# Doped multilayer graphene: scaling and limits of the resistivity

The in-plane resistivity of a stack of electrically decoupled, equally doped graphene layers is

$$\rho_0=\frac{hc}{2e^2\lambda\sqrt{\pi n}},\qquad E_F=\hbar v_F\sqrt{\pi n}.$$

Here $c$ is the stack height per graphene layer, $n$ the net carrier density per layer, $\lambda=v_F\tau$ the transport mean free path and $v_F$ the Dirac velocity. Energies are measured from the Dirac point. Electrons and holes give the same result, so $E_F>0$ denotes a magnitude.

**Premises:** linear bands, spin and valley degeneracy 2 each, semiclassical transport, and a $\lambda$ independent of energy, $n$, $c$ and temperature.

## Dimensional analysis

Layers conduct in parallel, so $\rho_0=cR_s$, with sheet resistance $R_s$ independent of $c$. Build $R_s$ from $e,h,v_F,n,\lambda$. Charge and mass units require the factor $h/e^2$, which is already a resistance. The time unit then excludes $v_F$, leaving

$$R_s=\frac{h}{e^2}\,g(\lambda\sqrt n).$$

Semiclassical conductivity is proportional to $\lambda$, so $g\propto1/(\lambda\sqrt n)$. The prefactor follows from the density of states $D=2E_F/(\pi\hbar^2v_F^2)$ and the two-dimensional diffusivity $v_F\lambda/2$:

$$\frac1{R_s}=e^2D\,\frac{v_F\lambda}{2}=\frac{2e^2}{h}\lambda\sqrt{\pi n}.$$

At fixed $n$, $\rho_0\propto c$. At fixed volume density $n/c$, $\rho_0\propto\sqrt c$.

## One rule for two corrections

Temperature and interlayer coupling both replace $E_F$ in the density of states by an average $S(\mu)$ of the distance to the Dirac point, where $\mu$ is the chemical potential. Since $dn/d\mu=2S/(\pi\hbar^2v_F^2)$, fixed $n$ gives

$$\frac{\rho}{\rho_0}=\frac{E_F}{S(\mu)},\qquad E_F^2=2\int_0^\mu S(u)\,du.$$

$E_F$ keeps its definition through $n$.

### Density against temperature

Set $t=k_BT/E_F$. Averaging $|E|$ with $-\partial f/\partial E$, where $f$ is the Fermi function, gives

$$S(u)=2k_BT\ln\!\left[2\cosh\frac{u}{2k_BT}\right].$$

**Large $n$, $t\ll1$.** Here $S(\mu)=\mu$ up to exponentially small terms. The excess $S(u)-u$ integrates to $\pi^2(k_BT)^2/6$, so $E_F^2=\mu^2+\pi^2(k_BT)^2/3$ and

$$\frac{\rho}{\rho_0}=1+\frac{\pi^2t^2}{6}+\dots$$

**Small $n$, $t\gg1$.** Expanding, $S=2k_BT\ln2+u^2/(4k_BT)$, hence $\mu/k_BT=1/(4t^2\ln2)$ to leading order and

$$\frac{\rho}{\rho_0}=\frac{1}{2t\ln2}\left[1-\frac{1}{8\ln2}\left(\frac{1}{4t^2\ln2}\right)^2+\dots\right].$$

Thermal carriers therefore make $\rho$ finite as $n\to0$. The leading forms cross at $E_F=2k_BT\ln2$.

### Spacing against interlayer coupling

Take aligned layers at zero temperature, with hopping $\gamma$ between facing atoms and phase $\phi$ per layer. The bands are $2\gamma\cos\phi\pm\hbar v_Fk$, so $S(u)=\langle|u-2\gamma\cos\phi|\rangle_\phi$. Set $g_c=\gamma/E_F$.

**Large $c$, weak coupling.** For $\mu>2\gamma$, $S=\mu$ and $E_F^2=\langle(\mu-2\gamma\cos\phi)^2\rangle=\mu^2+2\gamma^2$. Thus

$$\frac{\rho}{\rho_0}=\frac{1}{\sqrt{1-2g_c^2}}=1+g_c^2+\dots$$

**Small $c$, strong coupling.** For $|u|\ll\gamma$, $S=4\gamma/\pi+u^2/(2\pi\gamma)$. Then $\mu/\gamma=\pi/(8g_c^2)$ to leading order, and

$$\frac{\rho}{\rho_0}=\frac{\pi}{4g_c}\left[1-\frac18\left(\frac{\pi}{8g_c^2}\right)^2+\dots\right].$$

The leading forms cross at $\gamma=\pi E_F/4$. Weak coupling raises $\rho$ above $\rho_0$; strong coupling lowers it.

## Mean free path against line length

Consider a line of length $L$ and width $W\gg1/\sqrt{\pi n}$, with reflectionless contacts to every layer. Its ballistic conductance per layer is $(4e^2/h)(W\sqrt{\pi n}/\pi)$. Assume that ballistic and diffusive resistances add in series. The apparent resistivity, resistance times cross-section over length, is

$$\rho_L=\rho_0\left(1+\frac{\pi\lambda}{2L}\right)=\frac{\pi hc}{4e^2L\sqrt{\pi n}}\left(1+\frac{2L}{\pi\lambda}\right).$$

The first form displays the small-$\lambda$ correction, the second the large-$\lambda$ correction. The crossover is $\lambda=2L/\pi$: beyond it, the ballistic contact term exceeds the diffusive term.

## Numbers for an AsF₅-doped model stack

Given: $E_F=$ 0.6 eV, $T=$ 300 K, $L=$ 1000 nm.

Assumed: $v_F=$ 1.0 × 10⁶ m/s, $c=$ 0.8 nm, $\lambda=$ 100 nm, and $\gamma=$ 20 meV at this spacing, decaying as $e^{-c/d}$ with $d=$ 0.05 nm.

These give $n=$ 2.64 × 10¹³ cm⁻², $\lambda\sqrt{\pi n}=$ 91.2 and

$$\rho_0=\frac{hc}{2e^2\lambda\sqrt{\pi n}}$$

equal to **1.13 × 10⁻⁷ Ω m**.

| Varied quantity | Crossover | Leading fractional correction to $\rho_0$ in this model |
|---|---|---|
| $n$, at fixed $T$ | 9.44 × 10¹⁰ cm⁻² | 0.00305 |
| $c$, at fixed $n$ | 0.642 nm | 0.00111 |
| $\lambda$, at fixed $L$ | 637 nm | 0.157 |

The contact correction is the largest of the three. Including it alone gives $\rho_L=$ 1.31 × 10⁻⁷ Ω m. At fixed $n$, the temperature crossover lies at 5020 K.

The density $n$ per layer is varied at fixed $T=$ 300 K, $c=$ 0.8 nm and $\lambda=$ 100 nm, and the resistivity with thermal carriers is plotted beside $\rho_0$, without interlayer coupling or contact resistance. Well above the crossover the full result follows $\rho_0\propto1/\sqrt n$; well below it, $\rho$ levels off at 1.90 × 10⁻⁶ Ω m while $\rho_0$ keeps rising.

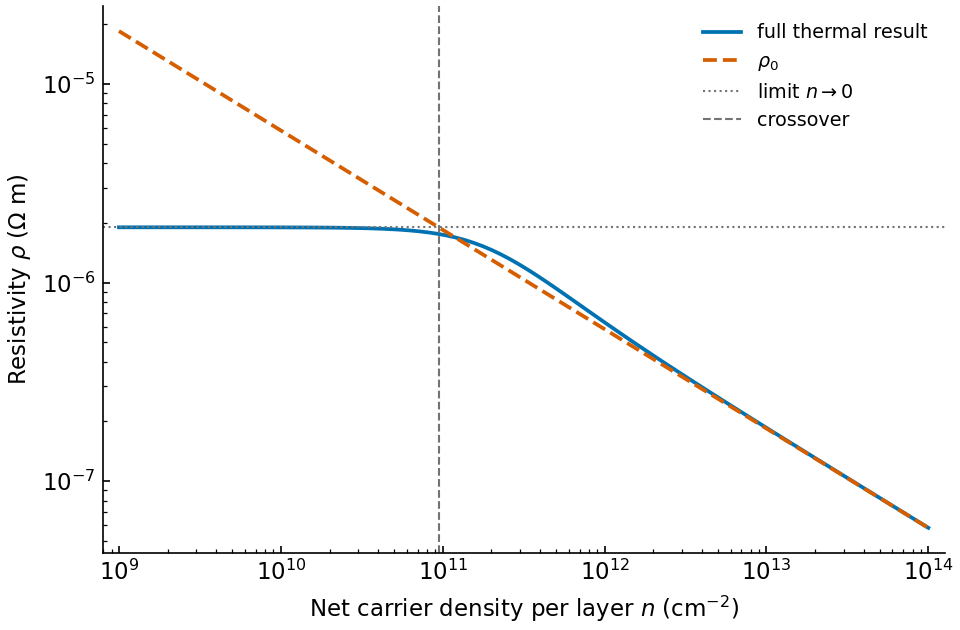

